# Why a rotating wafer grows a shallow bowl: three positions are enough

A 4H-SiC drift layer grows on a 200 mm wafer in a horizontal hot-wall reactor. The precursor depletes along the flow, so the upstream side grows faster than the downstream side. Rotation about the wafer centre removes this tilt and leaves a radially symmetric bowl, thin at the centre and thick at the edge:

$$\frac{h(r)}{h(0)}=I_0\!\left(\frac rL\right)=1+\frac{r^2}{4L^2}+\dots$$

Here $L$ is the depletion length and $I_0$ is the modified Bessel function of order zero. A wafer that stops at just three orientations already gives the term $r^2/(4L^2)$ with its full coefficient, and it needs nothing beyond a sum of three exponentials.

## Premises and conventions

Let $x$ be the coordinate along the flow, positive downstream, with $x=0$ at the rotation axis. The axis passes through the wafer centre. The local growth rate is

$$g(x)=g_0\,e^{-x/L}.$$

This rate is constant in time, does not vary across the flow, and does not depend on the orientation of the crystal. Moving the origin of $x$ multiplies $g$ by a constant, which cancels in $h(r)/h(0)$.

A point on the wafer has polar coordinates $(r,\theta)$ fixed to the wafer. When the wafer is turned by an angle $\varphi$, the point sits at

$$x=r\cos(\theta+\varphi).$$

The centre stays at $x=0$. After a growth time $T$ its thickness is therefore $h(0)=g_0T$, with or without rotation. With $\rho=r/L$, the relative thickness elsewhere is the time average of $e^{-\rho\cos(\theta+\varphi)}$ over the orientations visited.

## The smallest model

We ask for two properties: no term linear in $\rho$, and a quadratic term that is the same in every direction.

**One orientation** fails at once, because the linear term $-\rho\cos(\theta+\varphi)$ survives.

**Two orientations**, with time fractions $w_1$ and $w_2$, have no linear term if $w_1e^{i\varphi_1}+w_2e^{i\varphi_2}=0$. This forces equal times and opposite orientations. Taking $\varphi=0$ and $\pi$ gives

$$\frac{h_2}{h(0)}=\cosh(\rho\cos\theta)=1+\frac{\rho^2\cos^2\theta}{2}+\dots$$

The tilt is gone, but the quadratic term depends on direction: it vanishes at $\theta=\pi/2$. The layer is a trough, not a bowl.

**Three orientations**, $\varphi=0,\ 2\pi/3,\ 4\pi/3$, each held for $T/3$, give

$$\frac{h_3(r,\theta)}{h(0)}=\frac13\sum_{k=0}^{2}\exp\!\left[-\rho\cos\!\left(\theta+\frac{2\pi k}{3}\right)\right].$$

To expand this, write $\alpha_k=\theta+2\pi k/3$. The average of $\cos(m\alpha_k)$ over the three positions is $\cos(m\theta)$ if $m$ is a multiple of 3, and zero otherwise. Therefore

- $\langle\cos\alpha\rangle=0$,
- $\langle\cos^2\alpha\rangle=\tfrac12\langle1+\cos2\alpha\rangle=\tfrac12$,
- $\langle\cos^3\alpha\rangle=\tfrac14\langle3\cos\alpha+\cos3\alpha\rangle=\tfrac14\cos3\theta$.

Inserting these in the exponential series gives

$$\frac{h_3}{h(0)}=1+\frac{\rho^2}{4}-\frac{\rho^3}{24}\cos3\theta+O(\rho^4).$$

Both requirements are met, so three is the smallest number of orientations that works. The coefficient has a direct reading: the exponential contributes $x^2/(2L^2)$, and the average of $x^2$ is $r^2/2$. The bowl comes from the curvature of the depletion profile. A rate that is strictly linear in $x$ would leave a flat layer.

### Closed forms in two directions

At $\theta=0$ a point spends one third of the time at $x=r$ and two thirds at $x=-r/2$. At $\theta=\pi$ these signs are reversed. Hence

$$A(\rho)=\frac{e^{-\rho}+2e^{\rho/2}}{3},\qquad B(\rho)=\frac{e^{\rho}+2e^{-\rho/2}}{3},$$

where $A$ is the relative thickness at $\theta=0$ and $B$ that at $\theta=\pi$. Their difference is

$$B-A=\frac23\left(\sinh\rho-2\sinh\frac\rho2\right)=\frac{\rho^3}{12}+\dots$$

This threefold ripple is of higher order than the bowl.

## Continuous rotation

At constant angular speed and over whole turns, every orientation receives equal time. The sum becomes an integral, and the starting angle drops out:

$$\frac{h(r)}{h(0)}=\frac1{2\pi}\int_0^{2\pi}e^{-\rho\cos\varphi}\,d\varphi.$$

Odd powers of the cosine average to zero. Even powers average to

$$\langle\cos^{2n}\varphi\rangle=\frac{(2n)!}{4^n(n!)^2}.$$

The factor $(2n)!$ cancels against the exponential series, which leaves

$$\frac{h(r)}{h(0)}=\sum_{n=0}^{\infty}\frac{1}{(n!)^2}\left(\frac{\rho}{2}\right)^{2n}=I_0(\rho).$$

Every term after the first is positive and grows with $r$. The thickness therefore rises steadily from centre to edge, and $\rho^2/4$ is a lower bound on the relative excess.

## How the three-position model compares

The expansion

$$e^{-\rho\cos\alpha}=I_0(\rho)+2\sum_{m=1}^{\infty}(-1)^mI_m(\rho)\cos m\alpha$$

connects the two cases. Averaging over three positions keeps the terms with $m=3j$:

$$\frac{h_3}{h(0)}=I_0(\rho)+2\sum_{j=1}^{\infty}(-1)^{3j}I_{3j}(\rho)\cos3j\theta.$$

Three consequences follow.

1. The average of $h_3/h(0)$ around a circle of radius $r$ equals $I_0(\rho)$, to all orders in $\rho$.
2. At a single point, $h_3$ and the continuous result differ first in order $\rho^3$, through $-2I_3(\rho)\cos3\theta$.
3. In the mean of $A$ and $B$ the odd values of $j$ cancel. This mean exceeds $I_0(\rho)$ by $2I_6(\rho)+\dots$, which starts as $\rho^6/(2^5\,6!)$.

## Numbers for the wafer

Take an assumed depletion length $L=$ 300 mm. The wafer radius is $R=$ 100 mm, so $R/L=$ 0.333. The table lists the thickness relative to the centre, minus one, in percent. These values belong to the model with this $L$.

| Case | Formula | $r=R/2$ | $r=R$ |
|---|---|---|---|
| No rotation, upstream | $e^{\rho}-1$ | 18.1 | 39.6 |
| No rotation, downstream | $e^{-\rho}-1$ | −15.4 | −28.3 |
| Three positions, $\theta=0$ | $A-1$ | 0.676 | 2.64 |
| Three positions, $\theta=\pi$ | $B-1$ | 0.715 | 2.95 |
| Continuous rotation | $I_0-1$ | 0.696 | 2.80 |
| Leading term | $\rho^2/4$ | 0.694 | 2.78 |

In both columns the continuous result lies between the two directions of the three-position model. At the edge, the leading term misses 0.69 % of the excess.

Around the wafer edge, two opposite positions leave an excess that swings between zero and 5.61 %, while three positions leave only a small threefold ripple about the constant value of continuous rotation. The plot shows the edge thickness relative to the centre, minus one, against the direction $\theta$, with $R=$ 100 mm and $L=$ 300 mm held fixed.

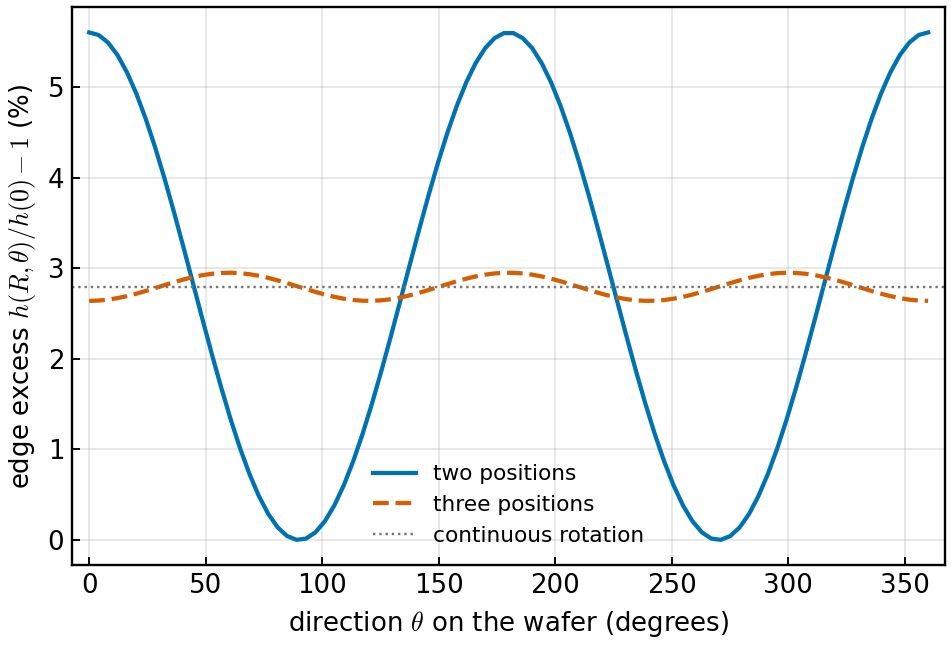

For a layer 12 µm thick at the centre, continuous rotation adds 0.336 µm at the edge. Without rotation, the difference between the upstream and downstream edges would be $2h(0)\sinh(R/L)=$ 8.15 µm. Rotation thus reduces the thickness range by a factor of 24.3. The leading terms give this factor as $8L/R=$ 24.

## Using the result in reactor design

### Depletion length for a given edge excess

Let $\varepsilon$ be the largest allowed value of $h(R)/h(0)-1$. The leading term gives

$$L\approx\frac{R}{2\sqrt{\varepsilon}}.$$

For $\varepsilon=$ 1 % this is 500.0 mm. Solving $I_0(R/L)=1+\varepsilon$ numerically gives 500.6 mm. The short formula gives the smaller length because it omits positive terms. Since $\varepsilon$ scales as $1/L^2$ in leading order, doubling $L$ cuts the edge excess to one quarter in that order.

### Stopping between whole turns

Suppose the wafer makes $N$ turns at constant speed, where $N$ need not be whole. The total angle is $\Phi=2\pi N$, and the starting orientation is $\varphi_0$. The linear term then averages to

$$-\frac{2\rho}{\Phi}\sin\frac{\Phi}{2}\,\cos\!\left(\theta+\varphi_0+\frac{\Phi}{2}\right).$$

It vanishes for whole $N$. Otherwise its amplitude is at most $\rho/(\pi N)$, a bound reached at half-integer $N$. For 500.5 turns, the residual tilt at the edge has an amplitude of 0.0212 % of the centre thickness.

The bound falls below the leading bowl term $\rho^2/4$ at the edge when

$$N>\frac{4L}{\pi R},$$

which is 3.82 turns for the assumed depletion length.

## Problems with solutions

**1. Four positions.** The wafer spends equal times at $\varphi=0,\ \pi/2,\ \pi,\ 3\pi/2$. Find the profile.

*Solution.* Opposite positions pair up into hyperbolic cosines:

$$\frac{h_4}{h(0)}=\frac{\cosh(\rho\cos\theta)+\cosh(\rho\sin\theta)}{2}
=1+\frac{\rho^2}{4}+\frac{\rho^4}{192}(3+\cos4\theta)+\dots$$

The quadratic term is the same as for three positions. The dependence on direction now starts at $\rho^4$ instead of $\rho^3$.

**2. Edge relative to the mean.** A thickness specification refers to the area mean $\bar h$ instead of the centre. Find the edge excess for continuous rotation.

*Solution.* The area mean is

$$\frac{\bar h}{h(0)}=\frac{2}{R^2}\int_0^R I_0\!\left(\frac rL\right)r\,dr=\frac{2L}{R}\,I_1\!\left(\frac RL\right)=1+\frac{R^2}{8L^2}+\dots$$

Hence $h(R)/\bar h-1=R^2/(8L^2)$ in leading order, half the excess relative to the centre. With the assumed depletion length, the full expression $h(R)/\bar h-1$ gives 1.38 %.